# Unidirectional spin Hall magnetoresistance from spin accumulation

## Statement

A nonmagnetic layer N fills $-d_N<z<0$ and a ferromagnetic layer F fills $0<z<d_F$. The carriers in both are holes of charge $+e$, with $e>0$. An in-plane electric field of magnitude $E$ points along the unit vector $\hat{\jmath}$. The unit vector $\mathbf m$ gives the spin direction of the majority holes in F and reverses with the magnetisation. Let $R(\hat{\jmath})$ be the resistance of the bilayer, and define

$$u=\frac{R(\hat{\jmath})-R(-\hat{\jmath})}{R(\hat{\jmath})+R(-\hat{\jmath})} .$$

Under the premises below, to first order in $E$ and in the spin Hall angle $\theta$ of N,

$$\boxed{\,u=-\,\theta\,(P_G-P_N)\,\frac{eE\lambda_N}{E_*}\;\mathcal G\;\mathbf m\cdot(\hat{\mathbf z}\times\hat{\jmath})\,}$$

with the geometric factor

$$\mathcal G=\frac{\sigma_F\lambda_F\tanh(d_F/\lambda_F)}{\sigma_Nd_N+\sigma_Fd_F}\;\frac{\tanh(d_N/2\lambda_N)}{1+r},\qquad 
r=\frac{\sigma_F(1-P_\sigma^2)\,\lambda_N\tanh(d_F/\lambda_F)}{\sigma_N\,\lambda_F\tanh(d_N/\lambda_N)} .$$

The effect is odd in the current direction and odd in the magnetisation. At fixed thickness of the other layer, $|u|$ has one maximum as a function of $d_N$ and one as a function of $d_F$.

**Notation.** $\sigma_N,\sigma_F$ are conductivities and $\lambda_N,\lambda_F$ spin diffusion lengths. The index $\pm$ marks holes in F with spin along $\pm\mathbf m$. Each channel has density $n_\pm$, conductivity $\sigma_\pm$ and Fermi energy $\varepsilon_\pm$, counted from its own band edge into the band. Further,

$$N_\pm=\frac{dn_\pm}{d\varepsilon_\pm},\qquad G_\pm=\frac{d\sigma_\pm}{d\varepsilon_\pm},\qquad \sigma_F=\sigma_++\sigma_-,\qquad G=G_++G_-,$$

$$P_\sigma=\frac{\sigma_+-\sigma_-}{\sigma_F},\qquad P_N=\frac{N_+-N_-}{N_++N_-},\qquad P_G=\frac{G_+-G_-}{G},\qquad E_*=\frac{\sigma_F}{G}.$$

**Special case.** If both channels share one Fermi energy $E_F$ and follow $\sigma_\pm\propto\varepsilon_\pm^{\gamma}$ with the same exponent $\gamma>0$, then $G_\pm=\gamma\sigma_\pm/E_F$. Hence $P_G=P_\sigma$ and $E_*=E_F/\gamma$, and the result becomes

$$u=-\gamma\,\theta\,(P_\sigma-P_N)\,\frac{eE\lambda_N}{E_F}\,\mathcal G\;\mathbf m\cdot(\hat{\mathbf z}\times\hat{\jmath}).$$

## Premises

1. The layers are homogeneous, infinite in the plane and diffusive, and the hole gases are degenerate (zero-temperature limit). Conductivities are local functions of the channel densities.
2. The spin Hall effect acts in N alone. A field along $\hat{\jmath}$ drives holes with spin along $\hat{\mathbf z}\times\hat{\jmath}$ towards $+z$ if $\theta>0$, and holes of opposite spin towards $-z$.
3. For spin along $\mathbf m$ the interface is transparent: electrochemical potentials and spin current are continuous there. The outer surfaces pass no current.
4. F is locally neutral, its bands are rigid, and its transport is symmetric under rotations of spin about $\mathbf m$. The interface has the same symmetry.
5. Terms of first order in $E$ and $\theta$ are kept in the relative resistance change.

## Proof

### Step 1: the relevant spin component

Write $\eta=\mathbf m\cdot(\hat{\mathbf z}\times\hat{\jmath})$. A first-order change of the scalar conductivity of F is a linear function of the spin accumulation vector. Symmetry about $\mathbf m$ leaves the component along $\mathbf m$ as the one that can enter. The same symmetry prevents the interface and F from mixing this component with the transverse ones. In N, diffusion and relaxation are isotropic in spin, so the component along $\mathbf m$ obeys its own equation, with the spin Hall source multiplied by $\eta$.

It therefore suffices to treat two channels with spin along $\pm\mathbf m$. Let $\mu_\pm$ be their electrochemical potentials, as energies per hole, and let

$$\Delta(z)=\mu_+(z)-\mu_-(z).$$

### Step 2: currents across the layers

In F the charge current density of a channel along $z$ is $J_\pm=-(\sigma_\pm/e)\,\mu_\pm'$, where the prime means $d/dz$. No total charge current flows along $z$, so $\sigma_+\mu_+'+\sigma_-\mu_-'=0$. Together with $\Delta'=\mu_+'-\mu_-'$ this gives $\mu_+'=(\sigma_-/\sigma_F)\Delta'$. The spin current, written as a difference of charge currents, is

$$Q=J_+-J_-=2J_+=-\frac{2\sigma_+\sigma_-}{e\,\sigma_F}\Delta'=-\frac{\sigma_F(1-P_\sigma^2)}{2e}\,\Delta' .$$

The last form uses $\sigma_\pm=\sigma_F(1\pm P_\sigma)/2$.

In N each channel has conductivity $\sigma_N/2$, and the spin Hall effect adds $\pm\tfrac12\theta\sigma_NE\eta$ to $J_\pm$. Hence

$$Q=-\frac{\sigma_N}{2e}\,\Delta'+\theta\sigma_NE\eta .$$

### Step 3: diffusion equation

Spin flips transfer holes from channel $+$ to channel $-$ at a net rate per volume $K\Delta$ to first order, since the net rate vanishes for equal electrochemical potentials. In the steady state $J_+'=-eK\Delta$. In F this reads

$$-\frac{\sigma_+\sigma_-}{e\,\sigma_F}\Delta''=-eK\Delta\quad\Longrightarrow\quad \Delta''=\frac{\Delta}{\lambda_F^2},\qquad \lambda_F^2=\frac{\sigma_+\sigma_-}{e^2K\sigma_F}.$$

In N the source is uniform and drops out of $J_+'$. The same form follows with length $\lambda_N$, where $\sigma_N/4$ replaces $\sigma_+\sigma_-/\sigma_F$ and $K$ is the rate constant of N.

### Step 4: accumulation at the interface

Let $\Delta_0=\Delta(0)$. In F, the condition $Q(d_F)=0$ means $\Delta'(d_F)=0$, so

$$\Delta(z)=\Delta_0\,\frac{\cosh[(d_F-z)/\lambda_F]}{\cosh(d_F/\lambda_F)} .$$

Differentiation at $z=0$ gives the spin current that enters F:

$$Q(0)=\frac{g_F}{e}\,\Delta_0,\qquad g_F=\frac{\sigma_F(1-P_\sigma^2)}{2\lambda_F}\tanh\frac{d_F}{\lambda_F}.$$

In N write $\Delta=A\cosh[(z+d_N)/\lambda_N]+B\sinh[(z+d_N)/\lambda_N]$. The condition $Q(-d_N)=0$ fixes $B=2e\theta E\lambda_N\eta$. With $C=\cosh(d_N/\lambda_N)$ and $S=\sinh(d_N/\lambda_N)$, continuity of $\Delta$ gives $A=(\Delta_0-BS)/C$. Since $C^2-S^2=1$,

$$AS+BC=\Delta_0\frac SC+\frac BC .$$

The spin current on the N side of the interface is therefore

$$Q(0)=\theta\sigma_NE\eta\left(1-\frac1C\right)-\frac{g_N}{e}\Delta_0,\qquad g_N=\frac{\sigma_N}{2\lambda_N}\tanh\frac{d_N}{\lambda_N}.$$

Equating the two expressions for $Q(0)$, and using $(1-1/C)/(S/C)=(C-1)/S=\tanh(d_N/2\lambda_N)$, one finds

$$\Delta_0=2e\theta E\lambda_N\,\eta\;\frac{\tanh(d_N/2\lambda_N)}{1+r},\qquad r=\frac{g_F}{g_N}.$$

This $r$ is the one in the statement.

### Step 5: conductivity change at local neutrality

The accumulation shifts the Fermi energies by $\delta\varepsilon_\pm=a\pm\Delta/2$. The common part $a$ contains the electrostatic potential and is fixed by neutrality:

$$N_+\left(a+\frac{\Delta}{2}\right)+N_-\left(a-\frac{\Delta}{2}\right)=0\quad\Longrightarrow\quad a=-\frac{P_N\Delta}{2}.$$

So $\delta\varepsilon_+=(1-P_N)\Delta/2$ and $\delta\varepsilon_-=-(1+P_N)\Delta/2$. The conductivity of F changes by

$$\delta\sigma=G_+\delta\varepsilon_++G_-\delta\varepsilon_-=\frac{\Delta}{2}\left[(G_+-G_-)-P_N(G_++G_-)\right]=\frac G2\,(P_G-P_N)\,\Delta .$$

In N the two channels are equal, so both polarisations vanish and the first-order change is zero.

### Step 6: resistance

Nothing but the in-plane electrostatic potential varies along $\hat{\jmath}$, so both channels feel the same field $E$ and the layers conduct in parallel. The sheet conductance is $\Sigma=\Sigma_0+\delta\Sigma$, with $\Sigma_0=\sigma_Nd_N+\sigma_Fd_F$ and

$$\delta\Sigma=\int_0^{d_F}\delta\sigma\,dz=\frac G2(P_G-P_N)\,\Delta_0\,\lambda_F\tanh\frac{d_F}{\lambda_F}.$$

The inverse spin Hall effect in N adds in-plane current proportional to $\theta Q$. As $Q$ is itself of order $\theta$, this term is of order $\theta^2$ and is dropped by premise 5.

Reversal of $\hat{\jmath}$ reverses $\eta$, hence $\Delta_0$ and $\delta\Sigma$. Since $R\propto1/\Sigma$,

$$u=\frac{(\Sigma_0+\delta\Sigma)^{-1}-(\Sigma_0-\delta\Sigma)^{-1}}{(\Sigma_0+\delta\Sigma)^{-1}+(\Sigma_0-\delta\Sigma)^{-1}}=-\frac{\delta\Sigma}{\Sigma_0}.$$

Inserting $\Delta_0$ and $G=\sigma_F/E_*$ gives the boxed formula. Reversal of $\mathbf m$ also reverses $\eta$, so $u$ is odd in the magnetisation. $\blacksquare$

## Thickness of the layers

### Nonmagnetic layer

Fix $d_F$ and set $x=d_N/\lambda_N$, $t=\tanh(x/2)$, $\kappa=r\tanh x$ and $s=\sigma_Fd_F/(\sigma_N\lambda_N)$. Neither $\kappa$ nor $s$ depends on $d_N$. From $t\sinh x=\cosh x-1$,

$$\mathcal G\propto\frac{\cosh x-1}{(\sinh x+\kappa\cosh x)(x+s)} .$$

The logarithmic derivative is

$$\frac{d\ln\mathcal G}{dx}=\frac{1}{h(x)}-\frac1{x+s},\qquad h=\frac{t(\sinh x+\kappa\cosh x)}{t+\kappa}=\sinh x-\frac{\kappa t}{\kappa+t},$$

where the last step uses $t\cosh x=\sinh x-t$. The fraction $\kappa t/(\kappa+t)$ is increasing and concave in $t$, and $t$ is concave in $x$ for $x>0$. The fraction is thus concave in $x$, and $h(x)-x$ is convex. This function starts at zero and grows without bound, so it crosses the positive value $s$ once, from below. There $\mathcal G$ turns from rising to falling, which is its single maximum:

$$\sinh x-x-\frac{\kappa\tanh(x/2)}{\kappa+\tanh(x/2)}=s .$$

The fraction lies between 0 and 1, so the maximum obeys $s<\sinh x-x<s+1$.

### Ferromagnetic layer

Fix $d_N$ and set $y=d_F/\lambda_F$, $\rho=r/\tanh y$ and $s'=\sigma_Nd_N/(\sigma_F\lambda_F)$. Now $\rho$ and $s'$ do not depend on $d_F$, and

$$\mathcal G\propto\frac{\tanh y}{(1+\rho\tanh y)(y+s')},\qquad \frac{d\ln\mathcal G}{dy}=\frac1{\tfrac12\sinh2y+\rho\sinh^2y}-\frac1{y+s'} .$$

The maximum satisfies

$$\tfrac12\sinh 2y-y+\rho\sinh^2y=s' .$$

The left side has the positive derivative $\cosh2y-1+\rho\sinh2y$ for $y>0$ and rises from zero without bound. Hence there is one solution, and $\mathcal G$ rises before it and falls after it.

## Exchange-split parabolic bands

Let both channels in F have the same effective mass $m^*$, different Fermi energies $\varepsilon_\pm$, and mobilities $\nu_\pm$ that do not depend on density. Then

$$n_\pm=\frac{k_\pm^3}{6\pi^2},\quad k_\pm=\frac{\sqrt{2m^*\varepsilon_\pm}}{\hbar},\quad N_\pm=\frac{3n_\pm}{2\varepsilon_\pm},\quad \sigma_\pm=e\nu_\pm n_\pm,\quad G_\pm=e\nu_\pm N_\pm=\frac{3\sigma_\pm}{2\varepsilon_\pm}.$$

Insertion into Step 5 yields

$$\delta\sigma=e(\nu_+-\nu_-)\,\frac{N_+N_-}{N_++N_-}\,\Delta .$$

Neutrality converts holes of one channel into equally many of the other, so the conductivity responds through the difference of mobilities. For equal mobilities $P_G=P_N$ and $u=0$.

If both $\varepsilon_\pm$ are lowered by a common factor, while the mobility ratio, $\sigma_N$, $\sigma_F$ and the lengths are held fixed, then $P_\sigma$, $P_N$, $P_G$ and $\mathcal G$ do not change. The energy $E_*$ falls by that factor, and $|u|$ grows by its inverse. This is how a low Fermi energy enters.

## Numerical illustration: a model (Ga,Mn)As bilayer

The model has a ferromagnetic (Ga,Mn)As layer on a nonmagnetic p-type semiconductor layer, with $d_F=$ 5 nm and $d_N=$ 12 nm. The field is 1000 V/cm, and $\mathbf m$ is parallel to $\hat{\mathbf z}\times\hat{\jmath}$. All material parameters in the next table are assumed.

| Assumed parameter | Value |
|---|---|
| Fermi energies $\varepsilon_+$, $\varepsilon_-$ | 0.25 eV, 0.15 eV |
| effective mass $m^*$ in F | 0.5 electron masses |
| mobilities $\nu_+$, $\nu_-$ in F | 20 and 12 cm²/(V s) |
| hole density in N | 10²⁰ cm⁻³ |
| mobility $\nu_N$ in N | 15 cm²/(V s) |
| diffusion lengths $\lambda_N$, $\lambda_F$ | 6 nm, 4 nm |
| spin Hall angle $\theta$ | 0.01 |

**Bands and conductivities.** The hole density in F is 1.47 × 10²⁰ cm⁻³. The conductivities are $\sigma_F=$ 4.11 × 10⁴ A/(V m) and $\sigma_N=$ 2.40 × 10⁴ A/(V m). The polarisations are $P_\sigma=$ 0.564, $P_N=$ 0.127 and $P_G=$ 0.365, and the energy scale is $E_*=$ 0.146 eV.

**Diffusive transport.** A parabolic band with Fermi wavenumber $k$ and mobility $\nu$ has mean free path $\hbar k\nu/e$. This gives 2.38 nm and 1.11 nm for the two channels of F. For N, also taken as an isotropic parabolic band, it gives 1.42 nm. Each is shorter than the diffusion length of its layer.

**Accumulation.** The ratio of spin conductances is $r=$ 1.54, and Step 4 gives $\Delta_0=$ 0.00360 meV. This is less than a thousandth of $\varepsilon_-$, consistent with the first-order treatment.

**Optimal thicknesses.** With $d_F$ fixed, $|u|$ is largest at $d_N=$ 12.6 nm, or 2.11 $\lambda_N$. With $d_N$ fixed at its stated value, it is largest at $d_F=$ 3.15 nm, or 0.788 $\lambda_F$.

Varying $d_F$ gives a higher maximum of $|u|$, at a smaller thickness, than varying $d_N$. The curves show $|u|$ against the thickness of the varied layer, with the other layer held at $d_F=$ 5 nm or $d_N=$ 12 nm, the field at 1000 V/cm and the material parameters at their values in the table. Each curve rises to a single maximum, marked by a vertical line, and then falls.

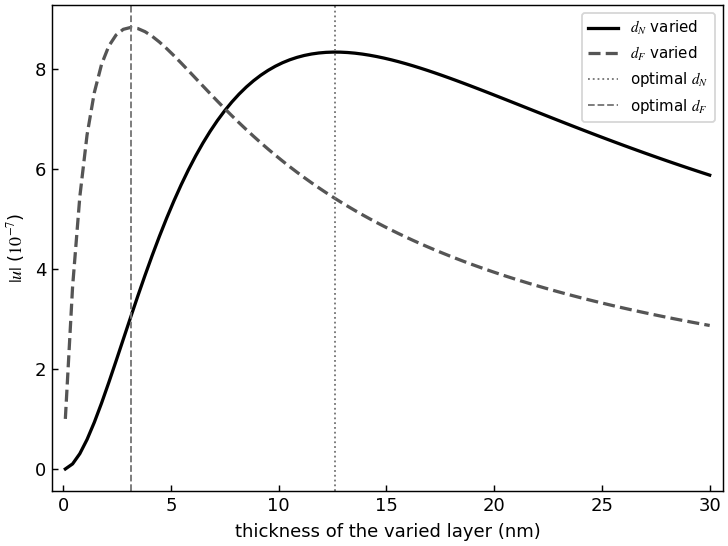

**Result.** The geometric factor is $\mathcal G=$ 0.0847, and

$u=$ −8.32 × 10⁻⁷.

The negative sign means that the model bilayer has the lower resistance when the accumulated spin is parallel to that of the majority holes, which are the more mobile ones. Reversing either the current or the magnetisation changes the sign of $u$.